\section*{How much does the light-front mass formula depend on the surface being null?}

\textbf{Question.} Dirac's forms of dynamics differ in the surface on which a state is specified. The hyperplane $t=0$, the hyperboloid $x\cdot x=\text{const}>0$ and the null plane $x^+=0$ are mapped to themselves by 6, 6 and 7 Poincar\'e generators. On the null plane one has $P^-=(P_\perp^2+M^2)/P^+$, a Galilei algebra in two space dimensions with $P^+$ as mass, and for free constituents
\begin{equation}
M_0^2=\sum_i\frac{k_i^2+m_i^2}{x_i}.
\end{equation}
I want to use this for the electron-photon state in Compton scattering of 60 keV X-rays. Where does the derivation need the plane to be exactly null? If I tilt it slightly into a spacelike plane, what is the first correction to the sum, and how large is it for this state?

\bigskip
\textbf{Answer.} Nullness enters three times: in the count of seven, in the constancy of the Galilei mass, and in the additivity of the mass formula. With a tilt parameter $\varepsilon$, defined below, the sum exceeds $M_0^2$ by a term of order $\varepsilon$, and that term is a variance over the constituents. For an electron at rest and a photon of energy $\omega$ travelling along $+z$ it equals $\varepsilon m\omega/2$.

\subsection*{Conventions and the tilted plane}

I set $\hbar=c=1$, use the metric $(+,-,-,-)$ and write $p^\pm=p^0\pm p^3$, so that $x^+=t+z$. The constituents are free and on their mass shells. Replace the null plane by
\begin{equation}
t+\beta z=0,\qquad 0<\beta\le 1,\qquad \varepsilon=1-\beta^2 .
\end{equation}
For $\beta<1$ this is the plane of simultaneity of an observer who moves with velocity $-\beta$ along $z$ and has Lorentz factor $\gamma=\varepsilon^{-1/2}$. Two combinations of momentum components belong to the plane:
\begin{equation}
q=p^3+\beta p^0,\qquad h=p^0+\beta p^3 .
\end{equation}
The first generates translations along the plane in the $t$-$z$ directions. In the moving frame the longitudinal momentum is $\gamma q$ and the energy is $\gamma h$. At $\beta=1$ both $q$ and $h$ become $p^+$. The identity
\begin{equation}
h-q=(1-\beta)\,p^-
\end{equation}
shows what is left to carry the state off the plane in that limit: once the kinematic part $q$ is subtracted from $h$ and the factor $1-\beta$ is divided out, the generator is $p^-$.

\subsection*{First entry: the seventh generator}

Let $B_i$ be the matrix of an infinitesimal boost along axis $i$ and $R_i$ that of an active rotation about it. A general Lorentz generator $\sum_i(b_iB_i+r_iR_i)$ changes the function that defines the plane by
\begin{equation}
\delta(t+\beta z)=\beta b_3\,t+(b_1-\beta r_2)\,x+(b_2+\beta r_1)\,y+b_3\,z .
\end{equation}
The plane is mapped to itself if the right-hand side is a multiple of $t+\beta z$. This requires
\begin{equation}
b_1=\beta r_2,\qquad b_2=-\beta r_1,\qquad (1-\beta^2)\,b_3=0 .
\end{equation}
The three numbers $r_i$ remain free. Together with the three translations along the plane they give six generators for every $\beta<1$. The same conditions hold at $\beta=0$, which is the instant form. At $\beta=1$ the last condition disappears, $b_3$ becomes free, and the longitudinal boost is the seventh generator. It rescales $t+z$ and so leaves the set $t+z=0$ in place.

For the hyperboloid, all six Lorentz generators preserve $x\cdot x$. A translation by $a$ changes it by $2a\cdot x$ to first order, which vanishes on the whole surface only for $a=0$. That gives the other six.

\subsection*{Second entry: a constant Galilei mass}

The conditions above single out two transverse generators,
\begin{equation}
G_1=\beta B_1+R_2,\qquad G_2=\beta B_2-R_1,\qquad [G_1,G_2]=\varepsilon R_3 .
\end{equation}
Under an infinitesimal transformation with parameters $u_1,u_2$ the momentum changes by
\begin{equation}
\delta p_\perp=u\,q,\qquad \delta q=-\varepsilon\,u\cdot p_\perp,\qquad \delta h=0 .
\end{equation}
For $\varepsilon>0$ these are the rotations of the moving frame about its transverse axes, rescaled. They mix $q$ with $p_\perp$.

For $\varepsilon=0$ the two generators commute and $q=p^+$ stays fixed. The finite transformation is then
\begin{equation}
p^+\to p^+,\qquad p_\perp\to p_\perp+u\,p^+,\qquad
p^-\to p^-+2u\cdot p_\perp+u^2p^+ .
\end{equation}
This is a Galilei boost by velocity $u$ of a body with mass $p^+$ and energy $p^-/2$. Represent it by $U=\exp(-iu\cdot\mathcal G)$ with $U^\dagger P^\mu U$ equal to the transformed momentum. The commutators are
\begin{equation}
[\mathcal G_i,P_j]=-i\delta_{ij}P^+,\qquad
[\mathcal G_i,\tfrac12P^-]=-iP_i,\qquad
[\mathcal G_1,\mathcal G_2]=[\mathcal G_i,P^+]=0 ,
\end{equation}
where $P_i$ with $i=1,2$ denotes the transverse components. $J_3$ rotates $P_\perp$ and $\mathcal G$ as vectors. These relations and the commuting translations form the Galilei algebra with central mass $P^+$. The change $\delta q=-\varepsilon\,u\cdot p_\perp$ is what spoils it on a tilted plane: the would-be mass depends on the boost.

\subsection*{Third entry: additivity of the mass formula}

Let $\mu_i=p_{\perp i}^2+m_i^2$. The mass shell reads $p_i^+p_i^-=\mu_i$. On the null plane it is linear in the energy variable, so $p_i^-=\mu_i/p_i^+$. Put $x_i=p_i^+/P^+$ and $k_i=p_{\perp i}-x_iP_\perp$. Adding the constituents gives
\begin{equation}
M_0^2=P^+\sum_ip_i^--P_\perp^2
=\sum_i\frac{p_{\perp i}^2+m_i^2}{x_i}-P_\perp^2
=\sum_i\frac{k_i^2+m_i^2}{x_i}.
\end{equation}
The last step uses $\sum_ix_i=1$ and $\sum_ip_{\perp i}=P_\perp$.

On the tilted plane the mass shell is quadratic in the energy variable:
\begin{equation}
h_i^2-q_i^2=\varepsilon\,\mu_i,\qquad h_i=\sqrt{q_i^2+\varepsilon\mu_i}.
\end{equation}
The square root of the instant form is back. From here on I take $P_\perp=0$, which holds when the photon beam runs along $z$ and the electron starts at rest. Then $k_i=p_{\perp i}$. With $Q=\sum_iq_i$ and $H=\sum_ih_i$ the invariant mass is
\begin{equation}
M_0^2=\frac{H^2-Q^2}{\varepsilon}.
\end{equation}

\subsection*{The first correction}

Suppose someone has the momenta $q_i$ from the tilted plane, forms $x_i=q_i/Q$ with every $q_i>0$, and inserts them into the null-plane sum
\begin{equation}
A=\sum_i\frac{\mu_i}{x_i}.
\end{equation}
To see by how much $A$ misses $M_0^2$, substitute $\varepsilon\mu_i=h_i^2-x_i^2Q^2$. Since the $x_i$ add up to one,
\begin{equation}
\varepsilon A=\sum_i\frac{h_i^2}{x_i}-Q^2 ,
\end{equation}
and subtracting $\varepsilon M_0^2=H^2-Q^2$ leaves
\begin{equation}
A-M_0^2=\frac1\varepsilon\left[\sum_ix_i\Big(\frac{h_i}{x_i}\Big)^2-H^2\right]
=\frac1\varepsilon\sum_ix_i\Big(\frac{h_i}{x_i}-H\Big)^2 .
\end{equation}
No expansion has been made so far. The right-hand side is a variance with weights $x_i$, because $H$ is the weighted mean of $h_i/x_i$. Hence $A\ge M_0^2$: the additive sum never underestimates the squared mass on a tilted plane.

Now expand for $\varepsilon\mu_i\ll q_i^2$:
\begin{equation}
\frac{h_i}{x_i}=Q\Big(1+\frac{\varepsilon\rho_i}{2}+O(\varepsilon^2)\Big),\qquad
\rho_i=\frac{\mu_i}{q_i^2}.
\end{equation}
The constant part drops out of the variance, and the first correction is
\begin{equation}
M_0^2=\sum_i\frac{\mu_i}{x_i}-\frac{\varepsilon Q^2}{4}\sum_ix_i(\rho_i-\bar\rho)^2+O(\varepsilon^2),
\qquad \bar\rho=\sum_ix_i\rho_i .
\end{equation}
In the coefficient of $\varepsilon$ the limiting values may be used, namely $q_i\to p_i^+$ and
\begin{equation}
\rho_i\to\frac{p_i^-}{p_i^+}=\frac{1-v_{z,i}}{1+v_{z,i}},\qquad \bar\rho\to\frac{P^-}{P^+},
\end{equation}
where $v_{z,i}=p_i^3/p_i^0$. The correction therefore measures the spread of longitudinal velocities in the state.

\subsection*{The electron-photon state}

Before the collision the electron is at rest and the photon of energy $\omega$ moves along $+z$. Then
\begin{equation}
P^+=m+2\omega,\qquad P^-=m,\qquad M_0^2=m(m+2\omega).
\end{equation}
For a photon at angle $\theta$ to the $z$ axis, $\rho_\gamma\to\tan^2(\theta/2)$. With two constituents the deviations from the mean satisfy $x_e(\rho_e-\bar\rho)=-x_\gamma(\rho_\gamma-\bar\rho)$, so the variance is $(x_\gamma/x_e)(\rho_\gamma-\bar\rho)^2$. The first-order excess of the sum becomes
\begin{equation}
A-M_0^2\simeq\frac{\varepsilon}{4}\,\frac{x_\gamma}{1-x_\gamma}
\left[(m+2\omega)\tan^2\frac\theta2-m\right]^2 ,
\end{equation}
with
\begin{equation}
x_\gamma=\frac{\omega'(1+\cos\theta)}{m+2\omega},\qquad
\omega'=\frac{\omega}{1+(\omega/m)(1-\cos\theta)} .
\end{equation}
The incoming state is the case $\theta=0$, $\omega'=\omega$, for which $x_\gamma/(1-x_\gamma)=2\omega/m$ and
\begin{equation}
A-M_0^2\simeq\frac{\varepsilon m\omega}{2},\qquad
\frac{A-M_0^2}{M_0^2}\simeq\frac{\varepsilon\,\omega}{2(m+2\omega)} .
\end{equation}
This case can be checked without the expansion. There $q_e=\beta m$, $q_\gamma=(1+\beta)\omega$ and $\mu_\gamma=0$, so
\begin{equation}
A=\frac{m^2Q}{\beta m}=m^2+2m\omega+m\omega\,\frac{1-\beta}{\beta},
\end{equation}
and $(1-\beta)/\beta=\varepsilon/2+O(\varepsilon^2)$, as it should be.

\subsection*{Numbers}

At $\omega=$ 60 keV the invariant mass is $M_0=$ 567.8 keV. The relative excess of the squared mass in the incoming state is 0.0475 times $\varepsilon$. The tilt is a choice of plane, not a property of the scattering, so I take an assumed value $\varepsilon=$ 0.01. It corresponds to $\gamma=$ 10 and $\beta=$ 0.99499.

It is convenient to quote the mass offset $\sqrt A-M_0$, whose first-order value is $(A-M_0^2)/(2M_0)$. The column ``full'' evaluates $A$ from the tilted momenta without expanding in $\varepsilon$.

\begin{center}
\begin{tabular}{lcc}
State & First order (eV) & Full (eV)\\
\hline
Incoming & 135 & 136\\
Outgoing, $\theta=$ 45$^\circ$ & 66.5 & 67.0\\
Outgoing, $\theta=$ 90$^\circ$ & 2.95 & 2.98\\
Outgoing, $\theta=$ 135$^\circ$ & 524 & 535
\end{tabular}
\end{center}

The largest relative difference between the two columns is 2.1\%. Three consequences follow.

\begin{enumerate}
\item \emph{The sum is no longer conserved.} Four-momentum conservation gives the incoming and outgoing states the same $M_0$. On the null plane the sum $\sum_i(k_i^2+m_i^2)/x_i$ therefore has the same value before and after the collision. With the tilted momenta, $\sqrt A$ drops by 133 eV when the photon is scattered through 90$^\circ$. This drop comes from using a linear mass shell where the quadratic one applies. The expression $(H^2-Q^2)/\varepsilon$ has the same value in both states.

\item \emph{The offset vanishes at one angle.} The bracket in the first-order formula is zero for
\begin{equation}
\tan^2\frac\theta2=\frac{m}{m+2\omega},\qquad\text{that is}\qquad
\cos\theta=\frac{\omega}{m+\omega},
\end{equation}
here $\theta=$ 84.0$^\circ$. At this angle electron and photon have the same longitudinal velocity, the ratios $h_i/x_i$ coincide, and the full variance is zero as well, for every $\varepsilon$ with $q_i>0$.

\item \emph{Backward photons need a smaller tilt.} The expansion requires $\varepsilon\tan^2(\theta/2)\ll1$ for the photon. As $\theta$ approaches a half turn, $p^+_\gamma$ goes to zero and the coefficient of $\varepsilon$ grows without bound. In the table the offset at 135$^\circ$ already exceeds that of the incoming state.

The scattering angle $\theta$ runs from 0 to 135$^\circ$ in the plot of the full offset $\sqrt A-M_0$, with $\omega=$ 60 keV and $\varepsilon=$ 0.01 held fixed. The outgoing offset starts at the incoming value, falls to zero where the longitudinal velocities are equal, and then climbs steeply past the incoming value for backward photons.

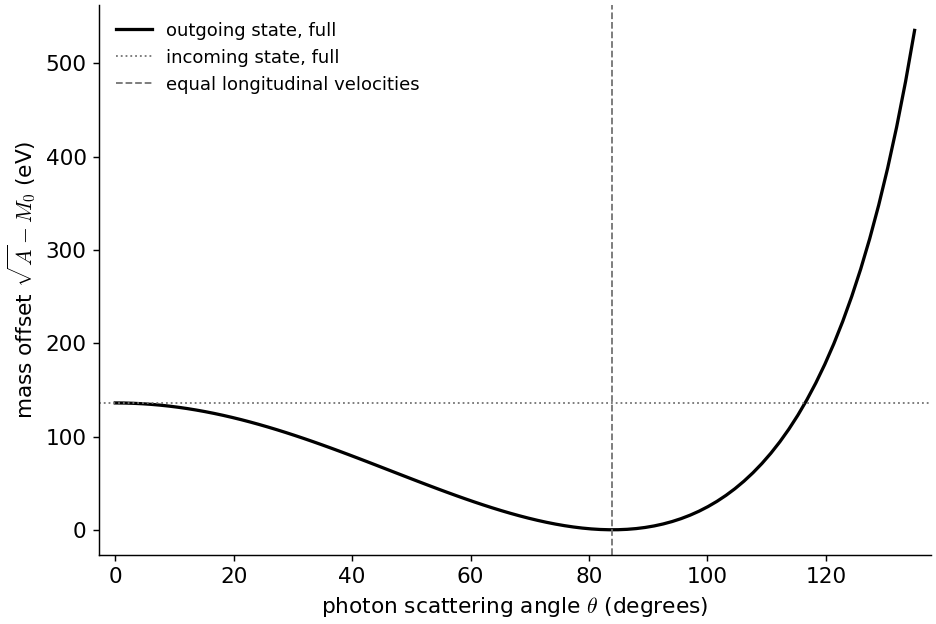

\end{enumerate}

The first-order result can also be turned round to choose a plane. For an offset $\delta M$ in the incoming state one needs
\begin{equation}
\varepsilon=\frac{4M_0\,\delta M}{m\omega}.
\end{equation}
For $\delta M=$ 1 eV this gives $\gamma=$ 116.

So the additive mass formula holds for your state when the $x_i$ are fractions of $P^+$, the momentum of the exactly null plane. If they are fractions of $Q$ on a nearby spacelike plane, subtract $\varepsilon m\omega/2$ from the incoming sum, and the corresponding angle-dependent term from the outgoing one, to recover $M_0^2$ to first order in $\varepsilon$.